# Overlay from the slope of multiwavelength asymmetry signals

## Result

Two grating pads carry the same overlay $e$ and the built-in offsets $+d$ and $-d$. Their asymmetry signals at wavelength $\lambda$ are

$$A(\pm)=K(\lambda)\,\sin\!\left[\frac{2\pi(e\pm d)}{P}\right]+C ,$$

where $P$ is the pitch and $C$ is the same for both pads and all wavelengths. Plot $A(+)$ vertically against $A(-)$ horizontally, one point per wavelength. The points lie on a straight line of slope $s$ and intercept $b$, with

$$\tan\frac{2\pi e}{P}=\tan\frac{2\pi d}{P}\;\frac{s+1}{s-1},\qquad b=C(1-s).$$

The slope contains neither $K$ nor $C$. **Zero overlay corresponds to $s=-1$.**

The premises are $0<d<P/4$, $|e|<P/4$, $e\neq d$, and at least two different values of $K$ among the wavelengths. The bound on $e$ selects the branch of the arctangent:

$$e=\frac{P}{2\pi}\arctan\!\left[\tan\frac{2\pi d}{P}\;\frac{s+1}{s-1}\right].$$

Below, $\varepsilon=2\pi e/P$ and $\delta=2\pi d/P$.

## Target and sign conventions

The model target has a resist grating above a grating of equal pitch etched into silicon. The overlay $e$ is positive when the resist grating is displaced towards $+x$, across the lines. The total displacement is $e+d$ on the first pad and $e-d$ on the second.

Light falls at normal incidence, polarised parallel to the lines. The signal $A$ is the detected intensity of diffraction order $+1$ minus that of order $-1$, in thousandths of the incident intensity. The constant $C$ is a difference between the backgrounds of the two detectors. Each grating is taken to be symmetric about the centre plane of its lines, so that the relative displacement is the sole source of asymmetry in the target.

The pitch is 600 nm and the built-in offset is 20 nm. The first orders leave at angles given by $\sin\theta=\pm\lambda/P$, so they propagate in air at all seven wavelengths below, each of which is shorter than the pitch.

The model has an assumed overlay of 4 nm, an assumed constant $C=$ 0.5, and the assumed amplitudes $K$ in the table. The signals follow from the signal law.

| $\lambda$ (nm) | $K$ (assumed) | $A(-)$ | $A(+)$ |
|---:|---:|---:|---:|
| 420 | -9.0 | 2.001 | -1.738 |
| 440 | -4.0 | 1.167 | -0.495 |
| 460 | 3.0 | 0 | 1.246 |
| 480 | 8.0 | -0.834 | 2.490 |
| 500 | 12.0 | -1.501 | 3.484 |
| 520 | 7.0 | -0.667 | 2.241 |
| 540 | -2.0 | 0.834 | 0.003 |

A least-squares line through the seven points has slope $s=$ −1.491 and intercept $b=$ 1.246.

$A(+)$ is plotted against $A(-)$ for the seven wavelengths, with the pitch fixed at 600 nm, the built-in offset at 20 nm, the overlay at 4 nm and $C$ at 0.5. The points lie on the least-squares line, which falls more steeply than the line for zero overlay with the same $C$. The two lines cross where both signals equal $C$.

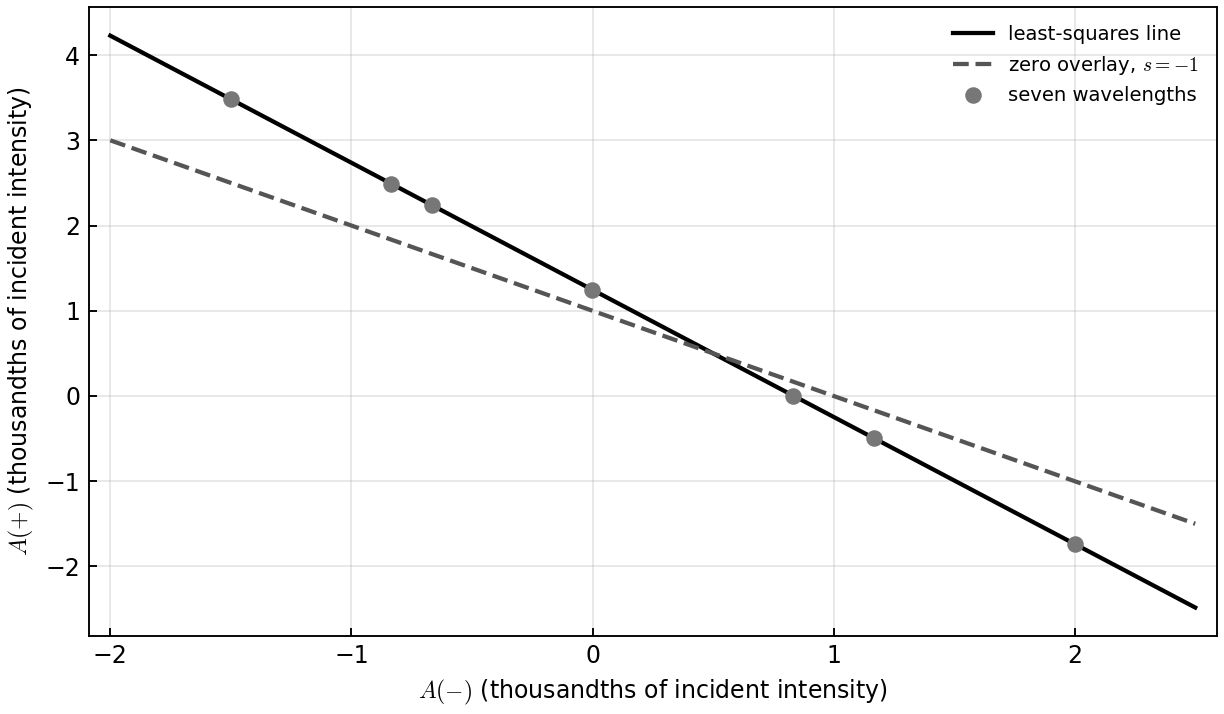

## Wrong attempt

**This attempt is wrong, and so is its answer.**

1. At $e=0$ the pads are displaced by equal amounts in opposite directions, so they are mirror images of each other.
2. Mirror images are equally asymmetric. Hence $A(+)=A(-)$ at every wavelength, and zero overlay gives a line of slope $+1$.
3. To give the signals this property, write the second one with the built-in offset first:

$$A(+)=K\sin(\delta+\varepsilon)+C,\qquad A(-)=K\sin(\delta-\varepsilon)+C .$$

4. The slope is then $s=\sin(\delta+\varepsilon)/\sin(\delta-\varepsilon)$, and

$$\frac{s-1}{s+1}=\frac{2\cos\delta\sin\varepsilon}{2\sin\delta\cos\varepsilon}=\frac{\tan\varepsilon}{\tan\delta}.$$

5. The overlay is therefore

$$e_{\text{wrong}}=\frac{P}{2\pi}\arctan\!\left[\tan\delta\;\frac{s-1}{s+1}\right].$$

With the fitted slope this gives $e_{\text{wrong}}=$ 78.6 nm.

## Symptom

The sign of the measured slope contradicts the answer. In the signal law the slope is $\sin(\varepsilon+\delta)/\sin(\varepsilon-\delta)$. Within the stated range of $e$, apart from $e=-d$ where $s=0$, there are two cases:

- If $|e|<d$, then $\varepsilon+\delta$ lies between $0$ and $\pi$, while $\varepsilon-\delta$ lies between $-\pi$ and $0$. The sines have opposite signs, and $s<0$.
- If $|e|>d$, both arguments lie between $0$ and $\pi$, or both lie between $-\pi$ and $0$. The sines have equal signs, and $s>0$.

The fitted slope is negative, so the overlay must be smaller in magnitude than the built-in offset of 20 nm. The wrong answer is larger than that offset.

Putting the wrong answer back into the signal law shows the same conflict as a number. The law predicts a slope of 1.491, whereas the fitted slope is −1.491. The magnitudes agree and the signs differ. This holds for every finite $s$ other than $0$ and $\pm1$: the slope $s'$ predicted from $e_{\text{wrong}}$ satisfies

$$\frac{s'+1}{s'-1}=\frac{s-1}{s+1},$$

and solving for $s'$ gives $s'=-s$.

## Faulty line

The fault is in step 2. Reflection in a plane parallel to the lines and perpendicular to the surface exchanges diffraction orders $+1$ and $-1$. It therefore reverses the sign of their intensity difference. The mirror-image pads have optical asymmetries of equal magnitude and opposite sign:

$$A(+)-C=-\,[A(-)-C]\qquad\text{at } e=0 .$$

The background difference $C$ belongs to the detectors and does not change sign. Zero overlay thus gives the line $A(+)=-A(-)+2C$, whose slope is $-1$.

Step 3 carries the fault into the algebra. It replaces $\sin(\varepsilon-\delta)$ by $\sin(\delta-\varepsilon)$, which reverses the sign of the optical part of $A(-)$ and hence the sign of the slope.

A slope of $+1$ has another meaning. If $K$ were fixed and $C$ changed from point to point, both signals would change by the same amount, and the points would move along a line of slope $+1$. That movement carries no information about $e$.

## Mended derivation

**The line.** Subtract $C$ from each signal:

$$A(+)-C=K\sin(\varepsilon+\delta),\qquad A(-)-C=K\sin(\varepsilon-\delta).$$

Since $e\neq d$ within the stated range, $\sin(\varepsilon-\delta)\neq0$. Eliminating $K$ gives

$$A(+)-C=s\,[A(-)-C],\qquad s=\frac{\sin(\varepsilon+\delta)}{\sin(\varepsilon-\delta)} .$$

Rearranged, this is $A(+)=s\,A(-)+C(1-s)$. It proves the straight line and its intercept. The wavelength enters through $K$, which moves a point along the line without changing the line.

**The slope from several wavelengths.** Let $x_i$ and $y_i$ be the values of $A(-)$ and $A(+)$ at wavelength number $i$, with means $\bar x$ and $\bar y$. Averaging the line equation and subtracting the average gives $y_i-\bar y=s(x_i-\bar x)$. The least-squares slope is therefore

$$\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2}=s .$$

The denominator is nonzero because at least two values of $K$ differ.

**The overlay.** Form the sum and the difference of the two sines:

$$\sin(\varepsilon+\delta)+\sin(\varepsilon-\delta)=2\sin\varepsilon\cos\delta,$$

$$\sin(\varepsilon+\delta)-\sin(\varepsilon-\delta)=2\cos\varepsilon\sin\delta .$$

For $|e|<P/4$ and $0<d<P/4$ the second expression is positive, so $s\neq1$. Division gives

$$\frac{s+1}{s-1}=\frac{2\sin\varepsilon\cos\delta}{2\cos\varepsilon\sin\delta}=\frac{\tan\varepsilon}{\tan\delta},$$

which is the stated result. At $s=-1$ the numerator vanishes and $e=0$.

**The numbers.** The fitted slope now gives $e=$ 4 nm, the overlay put into the model. The intercept gives $C=b/(1-s)=$ 0.500, the constant put into the model.

**Exchange of axes.** Plotting $A(-)$ against $A(+)$ gives the slope $1/s$ when $s\neq0$. Because

$$\frac{1/s+1}{1/s-1}=-\frac{s+1}{s-1},$$

using this slope in the unchanged formula reverses the sign of the overlay. Zero overlay still has slope $-1$.

**Sensitivity to the slope.** Differentiating the result gives

$$\frac{de}{ds}=-\frac{P}{2\pi}\;\frac{2\tan\delta}{(s-1)^2+(s+1)^2\tan^2\delta}.$$

At $s=-1$ this becomes $-P\tan\delta/(4\pi)$, which is −10.1 nm per unit of slope for the present pitch and offset. Near zero overlay, a slope slightly below $-1$ therefore means a small positive $e$.

## Size of the error

For the assumed overlay of 4 nm, the slip returns 78.6 nm. The error is 74.6 nm.

The dependence on the overlay follows by putting the correct relation into the wrong formula. For $e\neq0$,

$$\tan\frac{2\pi e_{\text{wrong}}}{P}=\frac{\tan^2\delta}{\tan\varepsilon}.$$

The right-hand side falls as $e$ rises from $0$ to $d$. Consequently $e_{\text{wrong}}$ falls while the true overlay rises. The error $e_{\text{wrong}}-e$ decreases from the limit $P/4=$ 150 nm at $e\to0^+$ towards zero at $e\to d$. At $e=0$ itself the wrong formula divides by zero.

The table applies the wrong formula to the slopes for further assumed overlays on the same target.

| True $e$ (nm) | Slope $s$ | $e_{\text{wrong}}$ (nm) | Error (nm) |
|---:|---:|---:|---:|
| 1 | −1.104 | 128 | 127 |
| 2 | −1.219 | 109 | 107 |
| 8 | −2.306 | 47.1 | 39.1 |
| 16 | −8.791 | 24.9 | 8.93 |

For negative overlays both $e$ and $e_{\text{wrong}}$ change sign, so the errors have the same magnitudes and opposite signs.

At $e=-d$ the slope is $0$, and the correct and wrong formulas both return $-d$. A test at that overlay cannot reveal the slip. A test at $e=0$ does: the correct formula returns zero from $s=-1$, and the wrong one has no finite argument for its arctangent.